\section{Sign criterion for the coreactant mass step}

In a two-pulse ligand-exchange cycle, the coreactant pulse adds coreactant atoms to the surface and removes the ligands left by the metal pulse. The sign of the net mass change follows from counting ligands and protons over one steady cycle.

\subsection{Premises and conventions}

The metal precursor is $\mathrm{A}=\mathrm{ML}_z$, with $z$ identical ligands $\mathrm{L}$ per metal atom. The coreactant is $\mathrm{B}=\mathrm{H}_c\mathrm{Q}$, which delivers $c$ transferable protons and leaves the residue $\mathrm{Q}$ in the film. Hydrogen atoms inside $\mathrm{L}$ are not counted as transferable protons. The mass of one particle of species $\mathrm{X}$ is $m_{\mathrm X}$, so that
\begin{equation}
m_{\mathrm A}=m_{\mathrm M}+z\,m_{\mathrm L},\qquad
m_{\mathrm B}=m_{\mathrm Q}+c\,m_{\mathrm H},\qquad
m_{\mathrm{HL}}=m_{\mathrm L}+m_{\mathrm H}.
\label{eq:masses}
\end{equation}
All amounts and mass changes are stated per metal atom deposited in the cycle. A mass change is positive when the surface gains mass, and it is taken between the purged states before and after a pulse. The premises are as follows.
\begin{enumerate}
\item Every ligand leaves as the volatile molecule $\mathrm{HL}$, formed with one transferable proton. No $\mathrm{HL}$ remains on the surface after a purge.
\item The exchange is non-redox. With ligands counted as $\mathrm{L}^-$ and protons as $\mathrm{H}^+$, the metal keeps the charge $+z$ and the residue keeps the charge $-c$.
\item Metal atoms and residues $\mathrm{Q}$ that have been deposited stay in the film.
\item A fraction $f$ of the newly delivered ligands, with $0\le f\le 1$, leaves during the metal pulse. The coreactant pulse removes all the others.
\item The cycle is steady: the surface holds the same number of transferable protons at its end as at its beginning.
\end{enumerate}

A single metal atom loses a whole number $j$ of ligands in the metal pulse. If a fraction $p_j$ of the new metal atoms loses $j$ ligands, then
\begin{equation}
f=\frac1z\sum_{j=0}^{z}j\,p_j,\qquad \sum_{j=0}^{z}p_j=1.
\label{eq:average}
\end{equation}
Thus $f$ is a surface average and can take values between the multiples of $1/z$.

\subsection{Ligand and proton balances}

Let $n_1$ and $n_2$ be the numbers of $\mathrm{HL}$ molecules released in the metal pulse and in the coreactant pulse. Let $n_{\mathrm B}$ be the number of coreactant molecules taken up. The definition of $f$ gives
\begin{equation}
n_1=zf.
\end{equation}
Since all $z$ ligands have left by the end of the cycle,
\begin{equation}
n_2=z-n_1=z(1-f).
\label{eq:n2}
\end{equation}

Let the surface hold $N_{\mathrm H}$ transferable protons at the start. The metal pulse consumes $n_1$ of them. The coreactant pulse supplies $c\,n_{\mathrm B}$ protons and consumes $n_2$. Steadiness requires
\begin{equation}
N_{\mathrm H}-n_1+c\,n_{\mathrm B}-n_2=N_{\mathrm H},
\end{equation}
and therefore
\begin{equation}
n_{\mathrm B}=\frac{n_1+n_2}{c}=\frac zc.
\label{eq:nB}
\end{equation}
The uptake of coreactant does not depend on $f$. Of the $z$ protons it supplies, $z(1-f)$ leave with the remaining ligands and $zf$ stay to replace those consumed in the metal pulse. The deposited solid is $\mathrm{MQ}_{z/c}$. Its charge per metal atom is $z-c(z/c)=0$, in agreement with the non-redox premise.

\subsection{Mass change and its sign}

The coreactant pulse adds $n_{\mathrm B}$ molecules of mass $m_{\mathrm B}$ and removes $n_2$ molecules of mass $m_{\mathrm{HL}}$. With Eqs.~(\ref{eq:n2}) and (\ref{eq:nB}),
\begin{equation}
\Delta_{\mathrm B}=n_{\mathrm B}m_{\mathrm B}-n_2m_{\mathrm{HL}}
=z\left[\frac{m_{\mathrm B}}{c}-(1-f)m_{\mathrm{HL}}\right].
\label{eq:deltaB}
\end{equation}

The same result follows from the change in surface composition. The surface gains $z/c$ residues and $zf$ protons, and it loses $z(1-f)$ ligands:
\begin{equation}
\Delta_{\mathrm B}=\frac zc\,m_{\mathrm Q}+zf\,m_{\mathrm H}-z(1-f)m_{\mathrm L}.
\label{eq:composition}
\end{equation}
Substituting $m_{\mathrm Q}=m_{\mathrm B}-c\,m_{\mathrm H}$ and $m_{\mathrm L}=m_{\mathrm{HL}}-m_{\mathrm H}$ produces the proton terms $-z m_{\mathrm H}+zf m_{\mathrm H}+z(1-f)m_{\mathrm H}=0$. What remains is Eq.~(\ref{eq:deltaB}).

Because $z\,m_{\mathrm{HL}}>0$, dividing the inequality $\Delta_{\mathrm B}<0$ by this factor preserves its direction. Hence
\begin{equation}
\boxed{\;\Delta_{\mathrm B}<0
\quad\Longleftrightarrow\quad
1-f>\frac{m_{\mathrm B}}{c\,m_{\mathrm{HL}}}\;}
\label{eq:criterion}
\end{equation}
The ratio on the right is unchanged if molar masses replace particle masses. Neither $z$ nor the metal mass enters the criterion separately.

Define
\begin{equation}
\rho=\frac{m_{\mathrm B}}{c\,m_{\mathrm{HL}}},\qquad f^*=1-\rho.
\label{eq:threshold}
\end{equation}
Equation~(\ref{eq:deltaB}) then becomes
\begin{equation}
\Delta_{\mathrm B}=z\,m_{\mathrm{HL}}(f-f^*).
\label{eq:linear}
\end{equation}
If $\rho<1$, the coreactant pulse loses mass for $f<f^*$, leaves the mass unchanged at $f=f^*$, and gains mass for $f>f^*$. If $\rho\ge1$, then $f^*\le0$, and no allowed $f$ gives a loss. The slope $z\,m_{\mathrm{HL}}$ is positive because each ligand released earlier is one fewer $\mathrm{HL}$ molecule released in the coreactant pulse.

\subsection{Relation to the mass gain of the full cycle}

The metal pulse adds one precursor molecule and removes $zf$ molecules of $\mathrm{HL}$:
\begin{equation}
\Delta_{\mathrm A}=m_{\mathrm A}-zf\,m_{\mathrm{HL}}.
\label{eq:deltaA}
\end{equation}
Adding Eq.~(\ref{eq:deltaB}) cancels $f$:
\begin{equation}
\Delta_{\mathrm{cyc}}=\Delta_{\mathrm A}+\Delta_{\mathrm B}
=m_{\mathrm A}+\frac zc\,m_{\mathrm B}-z\,m_{\mathrm{HL}}
=m_{\mathrm M}+\frac zc\,m_{\mathrm Q}.
\label{eq:cycle}
\end{equation}
The last step uses Eq.~(\ref{eq:masses}). The cycle gains the mass of one formula unit $\mathrm{MQ}_{z/c}$, which is positive even when the coreactant step is negative.

The ratio $r=\Delta_{\mathrm B}/\Delta_{\mathrm{cyc}}$ does not require the number of metal atoms per area, since that number multiplies both mass changes. Solving Eq.~(\ref{eq:linear}) for $f$ gives
\begin{equation}
f=f^*+r\,\frac{\Delta_{\mathrm{cyc}}}{z\,m_{\mathrm{HL}}}.
\label{eq:inverse}
\end{equation}
Since $\Delta_{\mathrm{cyc}}>0$, the sign of $r$ tells on which side of $f^*$ the surface reaction lies. The condition $0\le f\le1$ also confines the ratio to
\begin{equation}
-\frac{z\,m_{\mathrm{HL}}f^*}{\Delta_{\mathrm{cyc}}}
\le r\le
\frac{z\,m_{\mathrm B}}{c\,\Delta_{\mathrm{cyc}}}.
\end{equation}
A ratio outside this interval contradicts at least one premise.

\subsection{Illustration: ZnS from diethylzinc and hydrogen sulfide}

For $\mathrm{Zn(C_2H_5)_2}$ and $\mathrm{H_2S}$, the ligand is $\mathrm{C_2H_5}$, the volatile product is $\mathrm{C_2H_6}$, and $z=c=2$. The full reaction is
\begin{equation}
\mathrm{Zn(C_2H_5)_2+H_2S\longrightarrow ZnS+2\,C_2H_6}.
\end{equation}
The given atomic masses are 1.008 amu for H, 12.011 amu for C, 32.06 amu for S and 65.38 amu for Zn. They give $m_{\mathrm B}=34.08$ amu and $m_{\mathrm{HL}}=30.07$ amu. Equation~(\ref{eq:threshold}) yields
\begin{equation}
\rho=0.567,\qquad f^*=0.433.
\end{equation}

Consider two model surfaces with assumed ligand losses. On surface 1, a fraction 0.5 of the new zinc atoms loses one ethyl ligand in the metal pulse and the rest lose none. On surface 2, this fraction is 1, so every new zinc atom loses one. Equation~(\ref{eq:average}) gives $f=0.25$ and $f=0.50$, respectively. The mass changes per zinc atom are

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Surface 1 & Surface 2\\
\hline
$f$ & $0.25$ & $0.50$\\
$\Delta_{\mathrm A}$ (amu) & $108.47$ & $93.43$\\
$\Delta_{\mathrm B}$ (amu) & $-11.03$ & $4.01$\\
$\Delta_{\mathrm{cyc}}$ (amu) & $97.44$ & $97.44$\\
$r$ & $-0.113$ & $0.0411$\\
\hline
\end{tabular}
\end{center}

Surface 1 lies below $f^*$ and loses mass in the $\mathrm{H_2S}$ pulse. Surface 2 lies above $f^*$ and gains mass in that pulse. Both deposit one ZnS formula unit per zinc atom, so their full-cycle gains are equal. The different signs record when ethane leaves, while the total amount of ethane released is the same.

The sign change of $\Delta_{\mathrm B}$ at $f=f^*$, Eq.~(\ref{eq:linear}), is plotted for diethylzinc and hydrogen sulfide with $z=c=2$, together with $\Delta_{\mathrm A}$ and $\Delta_{\mathrm{cyc}}$. The line for $\Delta_{\mathrm B}$ rises through zero at $f^*=0.433$, between the points of the two model surfaces. Meanwhile $\Delta_{\mathrm A}$ falls with the opposite slope, so the full-cycle gain stays at 97.44 amu for every $f$.

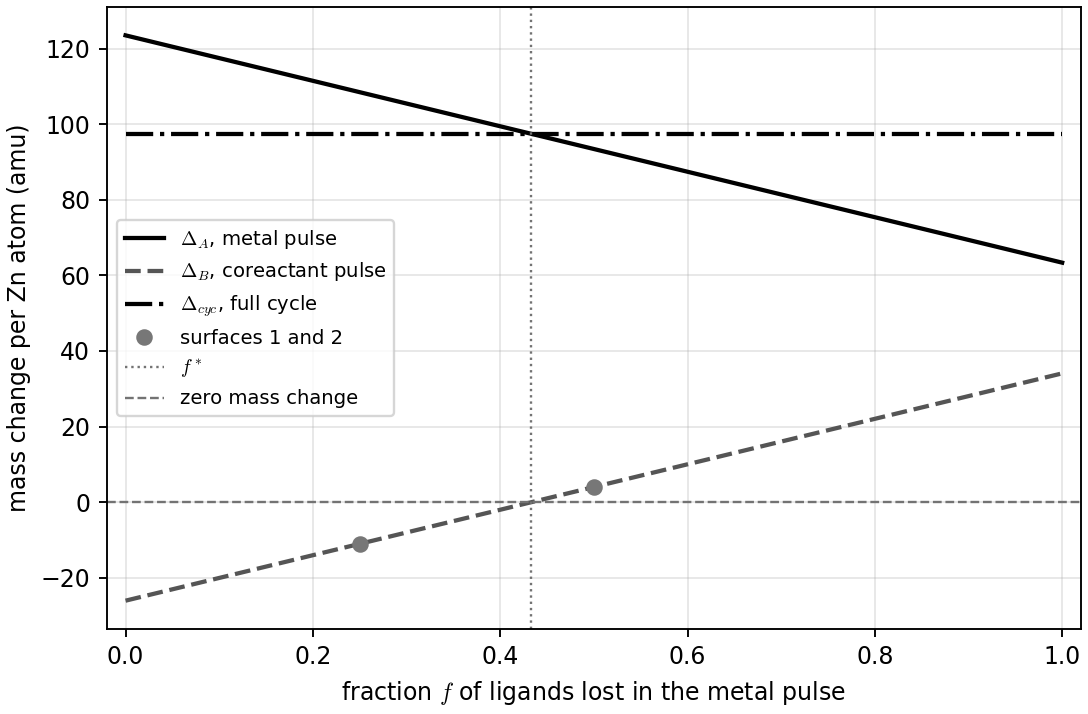

